# Hydrogen desorption from a SiGe surface with fast exchange between Si and Ge sites

Hydrogen on a SiGe surface can sit on a Si site or on a Ge site, and the two sites release it at different rates. If hydrogen moves between them quickly, the surface has one effective desorption constant. This guide derives that constant for every hydrogen coverage, then takes its limits on a nearly empty and on a full surface. At each pause, write down your own prediction before reading on.

## 1. Premises and conventions

A fraction $x$ of the surface sites is Ge and a fraction $1-x$ is Si, with $0<x<1$. The composition $x$ stays fixed while hydrogen desorbs. The premises are:

1. **Single occupation.** Each site holds one H atom or none. Adsorbed atoms have no lateral interaction.
2. **Two binding energies.** An H atom is bound more strongly on Si than on Ge by the energy $\Delta E$. A positive $\Delta E$ therefore means a preference for Si. The internal partition function of an adsorbed H atom, measured from its own binding level, is the same on both sites.
3. **Fast exchange.** Hydrogen redistributes between the sites so quickly that it is in equilibrium at the momentary total coverage.
4. **First-order loss.** An H atom on a Si site is lost with rate constant $k_{\rm Si}$, and one on a Ge site with $k_{\rm Ge}$. Neither constant depends on coverage.

Let $s$ be the occupied fraction of the Si sites and $g$ the occupied fraction of the Ge sites. The total coverage, in H atoms per surface site, is

$$\theta=(1-x)\,s+x\,g. \tag{1}$$

Rates count H atoms. Since each H$_2$ molecule carries two atoms, the molecular desorption rate is half the atomic rate.

The atomic loss rate per surface site is the sum over both kinds of site:

$$r=(1-x)\,k_{\rm Si}\,s+x\,k_{\rm Ge}\,g. \tag{2}$$

The effective constant per adsorbed H atom is defined by

$$k_{\rm eff}=\frac{r}{\theta}. \tag{3}$$

**Pause and predict.** Equations (1) to (3) contain two occupations, but an experiment that sets the total coverage fixes one combination of them. What supplies the second condition?

Premise 3 supplies it: the free energy must be at its minimum with respect to moving hydrogen between the sites.

## 2. The exchange equilibrium

Take a surface with $M$ sites, where $M$ is large. It has $(1-x)M$ Si sites, of which a fraction $s$ is occupied. The number of arrangements on them is a binomial coefficient. Stirling's formula gives its logarithm, to leading order in $M$, as

$$-(1-x)M\left[s\ln s+(1-s)\ln(1-s)\right].$$

The Ge sites contribute the same expression with $1-x$ replaced by $x$ and $s$ replaced by $g$.

Now move a small amount $u$ of hydrogen, counted per surface site, from Si to Ge. The total coverage is unchanged if

$$s\to s-\frac{u}{1-x},\qquad g\to g+\frac{u}{x}.$$

**Pause and predict.** Does this transfer raise or lower the binding part of the energy when $\Delta E>0$?

It raises it by $u\,\Delta E$, because each atom gives up the stronger bond. The entropy part follows from

$$\frac{d}{dy}\left[y\ln y+(1-y)\ln(1-y)\right]=\ln\frac{y}{1-y}.$$

On the Ge sites the factor $x$ in front cancels the $1/x$ in the shift of $g$. On the Si sites the factor $1-x$ cancels in the same way and leaves a minus sign. With $f$ the free energy per surface site,

$$\frac{1}{k_BT}\left.\frac{df}{du}\right|_{u=0}=\frac{\Delta E}{k_BT}+\ln\frac{g}{1-g}-\ln\frac{s}{1-s}. \tag{4}$$

A further derivative gives

$$\frac{1}{k_BT}\left.\frac{d^2f}{du^2}\right|_{u=0}=\frac{1}{(1-x)s(1-s)}+\frac{1}{x\,g(1-g)}>0,$$

so a zero of (4) is a minimum. Setting (4) to zero and taking the exponential yields

$$\frac{s(1-g)}{g(1-s)}=K,\qquad K=e^{\Delta E/k_BT}. \tag{5}$$

The factors $1-g$ and $1-s$ express site blocking: hydrogen can move only to an empty site.

Solve (5) for $s$. Cross-multiplication gives $s(1-g)=Kg-Kgs$. Collecting the terms in $s$ gives $s\,[1+(K-1)g]=Kg$, hence

$$s=\frac{K g}{1+(K-1)g}. \tag{6}$$

## 3. The share of hydrogen on Ge

It helps to separate two questions: where the hydrogen sits, and how fast each site releases it. Define the share of all adsorbed H that sits on Ge,

$$\phi=\frac{x g}{\theta}. \tag{7}$$

By (1), the share on Si is $1-\phi$. Dividing (2) by $\theta$ therefore gives

$$k_{\rm eff}=(1-\phi)\,k_{\rm Si}+\phi\,k_{\rm Ge}=k_{\rm Si}+(k_{\rm Ge}-k_{\rm Si})\,\phi. \tag{8}$$

The effective constant is a weighted mean of the two site constants. Under the premises, all its coverage dependence comes from $\phi$.

**Pause and predict.** Let $K>1$, and let the surface fill up. Does $\phi$ rise or fall?

Insert (6) into (1) and divide by $g$:

$$\frac{\theta}{g}=x+\frac{(1-x)K}{1+(K-1)g}. \tag{9}$$

Its derivative with respect to $g$ is

$$\frac{d}{dg}\left(\frac{\theta}{g}\right)=-\frac{(1-x)K(K-1)}{[1+(K-1)g]^2}, \tag{10}$$

which is negative for $K>1$. Since $\phi=x/(\theta/g)$, the share $\phi$ rises with $g$. To turn this into a statement about total coverage, differentiate $\theta$ itself:

$$\frac{d\theta}{dg}=x+\frac{(1-x)K}{[1+(K-1)g]^2}>0. \tag{11}$$

So $g$ rises with $\theta$, and $\phi$ rises with $\theta$ as well. The preferred Si sites fill first, and their filling leaves a growing share of the hydrogen on Ge.

## 4. The two limits

### Low coverage

**Pause and predict.** On a nearly empty surface, what becomes of the blocking factors in (5)?

As $\theta\to0$, both $s$ and $g$ tend to zero, the blocking factors tend to one, and $s/g\to K$. Equation (9) becomes

$$\frac{\theta}{g}\to D,\qquad D=(1-x)K+x. \tag{12}$$

Thus $\phi\to x/D$ and $1-\phi\to(1-x)K/D$. Equation (8) gives

$$\boxed{k_{\rm eff}(\theta\to0)=\frac{(1-x)K\,k_{\rm Si}+x\,k_{\rm Ge}}{(1-x)K+x}} \tag{13}$$

Each Si site carries the statistical weight $K$ and each Ge site the weight 1.

### Saturation

**Pause and predict.** Where can $K$ appear when every site is occupied?

It cannot appear. At $\theta=1$, equation (1) with $s\le1$ and $g\le1$ forces $s=g=1$. Hence $\phi=x$, and

$$\boxed{k_{\rm eff}(\theta\to1)=(1-x)\,k_{\rm Si}+x\,k_{\rm Ge}} \tag{14}$$

Hydrogen still prefers Si, but there is no empty site on which to exercise that preference. The weights are then the site fractions.

### The difference between the limits

The share $\phi$ changes from $x/D$ to $x$. Because $D-1=(1-x)(K-1)$, subtracting (13) from (14) gives

$$k_{\rm eff}(1)-k_{\rm eff}(0)=(k_{\rm Ge}-k_{\rm Si})\,\frac{x(1-x)(K-1)}{(1-x)K+x}. \tag{15}$$

Two separate statements follow:

- **The Ge channel.** Its loss rate per adsorbed H atom is $\phi k_{\rm Ge}$. For $K>1$ this grows from $xk_{\rm Ge}/D$ to $xk_{\rm Ge}$, a factor $D$, whatever the ratio of the two rate constants.
- **The total constant.** For $K>1$, $k_{\rm eff}$ grows with coverage if $k_{\rm Ge}>k_{\rm Si}$. It is independent of coverage if the constants are equal, and it falls if $k_{\rm Ge}<k_{\rm Si}$.

**Check yourself.** What do (13) and (14) give for $K=1$? Both give $(1-x)k_{\rm Si}+xk_{\rm Ge}$: without a preference, hydrogen is spread in proportion to the site fractions at every coverage.

## 5. Every coverage in between

The limits leave open how $k_{\rm eff}$ connects them. Multiply (9) by $g[1+(K-1)g]$:

$$\theta\,[1+(K-1)g]=(1-x)Kg+xg+x(K-1)g^2.$$

Bring all terms to one side:

$$x(K-1)\,g^2+B\,g-\theta=0,\qquad B=D-(K-1)\theta. \tag{16}$$

**Pause and predict.** For $K>1$ and $\theta>0$, how many positive roots does this quadratic have?

The product of its roots is $-\theta/[x(K-1)]$, which is negative, so exactly one root is positive. At $g=1$ the left side of (16) equals $K(1-\theta)\ge0$, while at $g=0$ it equals $-\theta<0$. The positive root therefore lies between 0 and 1, as an occupation must.

The quadratic formula gives this root as

$$g=\frac{-B+\sqrt{B^2+4x(K-1)\theta}}{2x(K-1)}.$$

Multiply numerator and denominator by $B+\sqrt{B^2+4x(K-1)\theta}$. The numerator becomes $4x(K-1)\theta$, and

$$g=\frac{2\theta}{B+\sqrt{B^2+4x(K-1)\theta}}. \tag{17}$$

With (7) and (8), the effective constant for $K>1$ is

$$\boxed{k_{\rm eff}(\theta)=k_{\rm Si}+(k_{\rm Ge}-k_{\rm Si})\,\frac{2x}{B+\sqrt{B^2+4x(K-1)\theta}}} \tag{18}$$

Check both ends. At $\theta=0$, $B=D$ and the square root is $D$, so the fraction is $x/D$. At $\theta=1$, $B=1-x(K-1)$ and the expression under the root is

$$[1-x(K-1)]^2+4x(K-1)=[1+x(K-1)]^2.$$

The denominator is then 2 and the fraction is $x$. Equations (13) and (14) are recovered.

### When is the coverage low for the Ge share?

Expand (9) to first order in $g$:

$$\frac{\theta}{g}=D-(1-x)K(K-1)\,g+\dots$$

To the same order, $g$ in the correction may be replaced by $\theta/D$. Inverting gives

$$\phi=\frac{x}{D}\left[1+\frac{(1-x)K(K-1)}{D^2}\,\theta+\dots\right]. \tag{19}$$

The first correction to the Ge share is small compared with its leading term when $\theta\ll D^2/[(1-x)K(K-1)]$. 

## 6. What fast exchange means

Premise 3 can be tested in a dynamic model at low coverage. Let $n_{\rm Si}=(1-x)s$ and $n_{\rm Ge}=xg$ be the amounts of hydrogen per surface site. Let an atom on Si move to Ge with rate $wx$, and an atom on Ge move to Si with rate $wK(1-x)$. Each rate is proportional to the fraction of destination sites, and the factor $K$ makes the two exchange flows equal when $s=Kg$. Then

$$\frac{d}{dt}\begin{pmatrix}n_{\rm Si}\\ n_{\rm Ge}\end{pmatrix}=-\begin{pmatrix}k_{\rm Si}+wx&-wK(1-x)\\-wx&k_{\rm Ge}+wK(1-x)\end{pmatrix}\begin{pmatrix}n_{\rm Si}\\ n_{\rm Ge}\end{pmatrix}. \tag{20}$$

**Pause and predict.** The matrix has two decay constants. Which one should become $k_{\rm eff}$ when $w$ grows?

The smaller one: the larger belongs to the rapid redistribution between sites. The trace and determinant of the matrix are

$$\tau=k_{\rm Si}+k_{\rm Ge}+wD,$$

$$\delta=k_{\rm Si}k_{\rm Ge}+w\left[(1-x)K\,k_{\rm Si}+x\,k_{\rm Ge}\right].$$

The terms in $w^2$ cancel in the determinant, because exchange alone conserves hydrogen. The smaller eigenvalue is

$$\lambda=\frac{\tau-\sqrt{\tau^2-4\delta}}{2}=\frac{2\delta}{\tau+\sqrt{\tau^2-4\delta}}. \tag{21}$$

For $w\to\infty$ at fixed $k_{\rm Si}$ and $k_{\rm Ge}$, the numerator grows as $2w[(1-x)Kk_{\rm Si}+xk_{\rm Ge}]$ and the denominator as $2wD$. Their ratio is (13). The larger eigenvalue, $\tau-\lambda$, grows as $wD$, so the redistribution finishes within a time that shrinks as $1/w$. The low-coverage constant thus follows from the dynamics as well as from the equilibrium argument.

## 7. Numerical illustration

Consider a model SiGe surface with $x$ = 0.3 at 550 °C, which is 823.15 K. The following parameters are assumed: a binding preference $\Delta E$ = 0.2 eV for Si, and rate constants $k_{\rm Si}$ = 1 s⁻¹ and $k_{\rm Ge}$ = 50 s⁻¹. An assumed intermediate coverage $\theta$ = 0.5 completes the input. The results belong to this model.

**Pause and predict.** Both $K>1$ and $k_{\rm Ge}>k_{\rm Si}$ hold here. In which order will the three values of $k_{\rm eff}$ come out?

Equation (5) gives $K$ = 16.8, and (12) gives $D$ = 12.0. At the intermediate coverage, (17) gives $g$ = 0.107, and (6) gives $s$ = 0.668. The remaining entries follow from (13), (14) and (18). The last column is the fraction of the desorbing hydrogen that leaves from Ge, $\phi k_{\rm Ge}/k_{\rm eff}$.

| Coverage $\theta$ | Share of H on Ge, $\phi$ | $k_{\rm eff}$ (s⁻¹) | Fraction leaving from Ge |
|---|---|---|---|
| → 0 | 0.0249 | 2.22 | 0.561 |
| 0.5 | 0.0644 | 4.15 | 0.775 |
| → 1 | 0.300 | 15.7 | 0.955 |

The effective constant rises with coverage, as (15) requires. Between the empty and the full surface it grows by a factor of 7.07, while the Ge channel per adsorbed H atom grows by the factor $D$ = 12.0.

How does $k_{\rm eff}$ pass from its low-coverage limit to its saturation value as the surface fills? The plot shows (18) between the limits (13) and (14), with $x$ = 0.3, a temperature of 550 °C, $\Delta E$ = 0.2 eV, $k_{\rm Si}$ = 1 s⁻¹ and $k_{\rm Ge}$ = 50 s⁻¹ held fixed. The curve starts out nearly flat and steepens as the coverage grows, so that most of the rise lies above $\theta$ = 0.5.

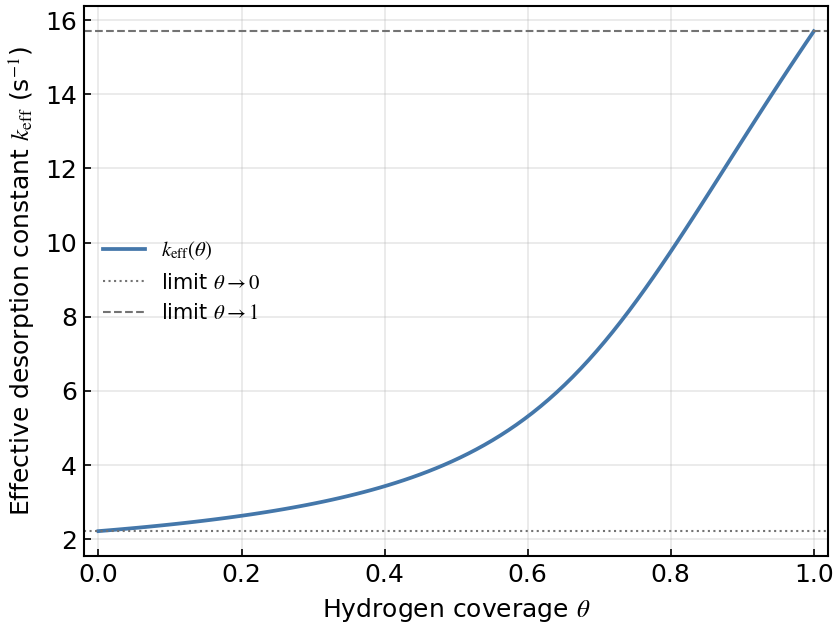

